\section*{The high-barrier assumption in the three-halves law}

\subsection*{The law}

Near a static limit at which the stored state of an SRAM cell merges with a saddle, whether a read limit or a retention voltage, we model the slow coordinate $x$ by
\begin{equation}
\dot x=\mu-ax^2+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2D\,\delta(t-t'),
\label{eq:model}
\end{equation}
with Gaussian noise and positive constants $\mu$, $a$, $D$. The drift is $-U'$, where $U=ax^3/3-\mu x$. The well lies at $x_0=\sqrt{\mu/a}$, the barrier top at $-x_0$, and $|U''|=2\sqrt{a\mu}$ at both. For $B\gg1$, Kramers' formula gives the flip rate
\begin{equation}
\Gamma_0=\frac{\sqrt{a\mu}}{\pi}\,e^{-B},\qquad
B=\frac{U(-x_0)-U(x_0)}{D}=\frac{4\mu^{3/2}}{3\sqrt a\,D}.
\label{eq:law}
\end{equation}
We keep Eq.~\eqref{eq:model} and drop the assumption $B\gg1$.

\subsection*{Where the assumption enters}

Define the flip time $\tau$ as the mean first-passage time from $+\infty$ to $-\infty$, and the rate as $\Gamma=1/\tau$. The mean time $t_1(x)$ from a start at $x$ obeys $Dt_1''-U't_1'=-1$, with absorption at $-\infty$ and reflection at $+\infty$. Two integrations give
\begin{equation}
\tau=\frac1D\int_{-\infty}^{\infty}dy\int_0^\infty dr\,
e^{-[U(y+r)-U(y)]/D}.
\end{equation}
Starting in the well instead removes the part $y>x_0$. There $U(y+r)-U(y)\ge ar(y-x_0)^2+ar^3/3$, so that part is at most a constant times $(a^2D)^{-1/3}$. Relative to $1/\Gamma_0$ it is $O(B^{1/3}e^{-B})$ and changes no term of an expansion in $1/B$.

With $m=y+r/2$,
\begin{equation}
U(y+r)-U(y)=arm^2+\frac{ar^3}{12}-\mu r .
\end{equation}
The integral over $m$ is Gaussian and equals $\sqrt{\pi D/(ar)}$. Substituting $r=2x_0w$ gives, for any $B>0$,
\begin{equation}
\tau=\frac{K(B)}{\Gamma_0},\qquad
K(B)=\sqrt{\frac{3B}{2\pi}}\int_0^\infty\frac{dw}{\sqrt w}\,
e^{-B(w-1)^2(w+2)/2}.
\label{eq:K}
\end{equation}
The assumption enters when $K$ is evaluated by Laplace's method. With $\epsilon=w-1$ the exponent is $-3B\epsilon^2/2-B\epsilon^3/2$. For large $B$ the integrand is concentrated at $|\epsilon|\sim(3B)^{-1/2}$. Dropping the cubic term, setting $w^{-1/2}=1$ and extending the range to the whole line gives $K=1$, which is Eq.~\eqref{eq:law}.

\subsection*{The first correction}

Expand the two factors that were dropped:
\begin{equation}
\frac{e^{-B\epsilon^3/2}}{\sqrt{1+\epsilon}}
=\Bigl(1-\frac{\epsilon}{2}+\frac{3\epsilon^2}{8}-\dots\Bigr)
\Bigl(1-\frac{B\epsilon^3}{2}+\frac{B^2\epsilon^6}{8}-\dots\Bigr).
\end{equation}
Average over a Gaussian of variance $1/(3B)$. Odd powers vanish, and three terms are of order $1/B$:
\begin{equation}
\frac38\langle\epsilon^2\rangle+\frac B4\langle\epsilon^4\rangle+\frac{B^2}{8}\langle\epsilon^6\rangle
=\frac1{8B}+\frac1{12B}+\frac5{72B}=\frac5{18B}.
\end{equation}
Hence $K=1+5/(18B)+O(B^{-2})$, and
\begin{equation}
\Gamma=\Gamma_0\Bigl[1-\frac{5}{18B}+O(B^{-2})\Bigr].
\label{eq:corr}
\end{equation}
The three-halves exponent is unchanged, and the prefactor is lowered.

\subsection*{A mismatched cell near its retention voltage}

The model cell consists of two cross-coupled inverters with supply $V$, capacitance $C$ on each node and no access current. Let $q$ be the elementary charge and $\phi=k_BT/q$. Each transistor carries the subthreshold current
\begin{equation}
I=I_0\,e^{\pm\eta}\,e^{|V_{GS}|/\phi}\bigl(1-e^{-|V_{DS}|/\phi}\bigr),
\label{eq:current}
\end{equation}
where $\eta\phi>0$ is a threshold offset. The plus sign belongs to the pull-down of node~1 and the pull-up of node~2, the minus sign to the other two. We hold the common mode at $V/2$, so nodes 1 and 2 lie at $V/2\pm\phi u$. With $s=V/(2\phi)$,
\begin{equation}
C\phi\,\dot u=2I_0f,\qquad f=e^s\sinh(u-\eta)-\sinh(2u-\eta).
\end{equation}
The weaker state, $u>\eta$, disappears where $f=\partial_uf=0$. Call this point $(u_r,s_r)$ and put $\theta=2u_r-\eta$. Then $\theta>\eta$ and the retention voltage $V_r=2\phi s_r$ follow from
\begin{equation}
\tanh\theta=2\tanh\frac{\theta-\eta}{2},\qquad
e^{s_r}=\frac{\sinh\theta}{\sinh[(\theta-\eta)/2]}.
\end{equation}
At this point $\partial_sf=\sinh\theta$ and $\partial_u^2f=-3\sinh\theta$. We keep the term linear in $\Delta V=V-V_r$ and the term quadratic in $x=\phi(u-u_r)$.

The two terms of Eq.~\eqref{eq:current} are taken as independent one-way flows, whose shot noise is Gaussian, white and fixed at its value at $(u_r,s_r)$. The four flows at each node sum to $6I_0\cosh\theta$, so its current noise has correlation $6qI_0\cosh\theta\,\delta(t-t')$. Since $\phi u$ is half the difference of the node voltages,
\begin{equation}
\mu=\frac{I_0\sinh\theta}{C\phi}\,\Delta V,\qquad
a=\frac{3I_0\sinh\theta}{C\phi^2},\qquad
D=\frac{3qI_0\cosh\theta}{2C^2},
\end{equation}
and
\begin{equation}
B=\frac{8\tanh\theta}{9\sqrt3}\,\frac{C\phi}{q}\Bigl(\frac{\Delta V}{\phi}\Bigr)^{3/2}.
\end{equation}
The correction $5/(18B)$ therefore scales as $C^{-1}\Delta V^{-3/2}$ and is independent of $I_0$.

\subsection*{Size of the correction}

At $T$ = 300~K we assume $C$ = 1~fF, $I_0$ = 10~pA and $\eta\phi$ = 50~mV. The model then has $\theta$ = 3.03 and $V_r$ = 149~mV. The last two columns give the relative excess of $\tau$ over $1/\Gamma_0$, to first order and by quadrature of Eq.~\eqref{eq:K}. All entries refer to Eq.~\eqref{eq:model} with the coefficients above.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Delta V$ (mV) & $B$ & $1/\Gamma_0$ (ms) & $5/(18B)$ (\%) & $K-1$ (\%)\\
\hline
2 & 1.77 & 0.00965 & 15.7 & 21.0\\
3 & 3.26 & 0.0348 & 8.5 & 13.4\\
5 & 7.01 & 1.15 & 4.0 & 5.0\\
7 & 11.6 & 96.8 & 2.4 & 2.7\\
\hline
\end{tabular}
\end{center}

In each row Eq.~\eqref{eq:law} underestimates the flip time, and the first-order term supplies more than half of the missing amount.

The relative excess $K-1$ depends on $B$ alone and is plotted with its first-order value $5/(18B)$; the vertical lines mark $\Delta V$ = 2 and 7~mV for the model cell. Between these lines the first-order term lies below the full result, and it approaches that result as $B$ grows. The curves cross at $B$ = 1.25, close to the maximum of $K-1$, and for lower barriers the first-order term keeps rising while the full excess falls.

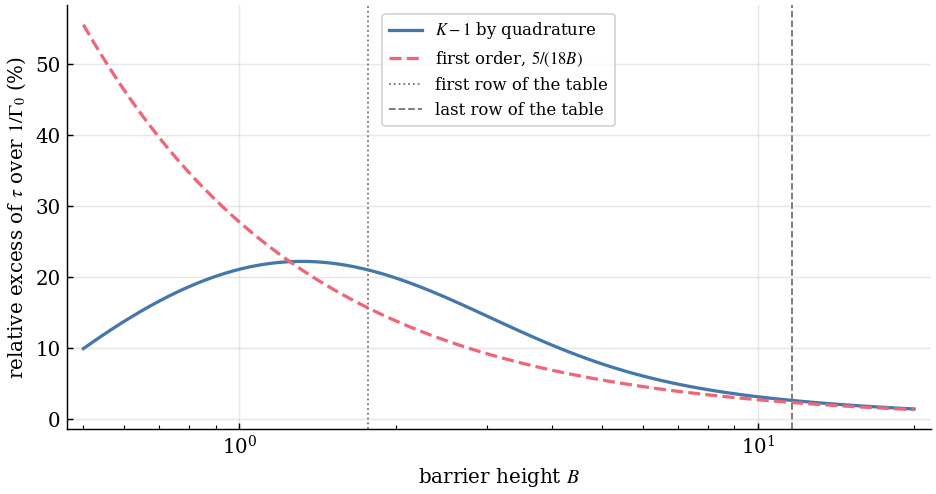

The correction can also be expressed as a supply margin. Equation~\eqref{eq:corr} raises $\ln\tau$ by $5/(18B)$, while $d\ln(1/\Gamma_0)/d\ln\Delta V=(3B-1)/2$. To leading order in $1/B$, the margin needed for a prescribed flip time thus falls by the fraction $5/(27B^2)$. At $\Delta V$ = 7~mV this amounts to 9.6~$\mu$V.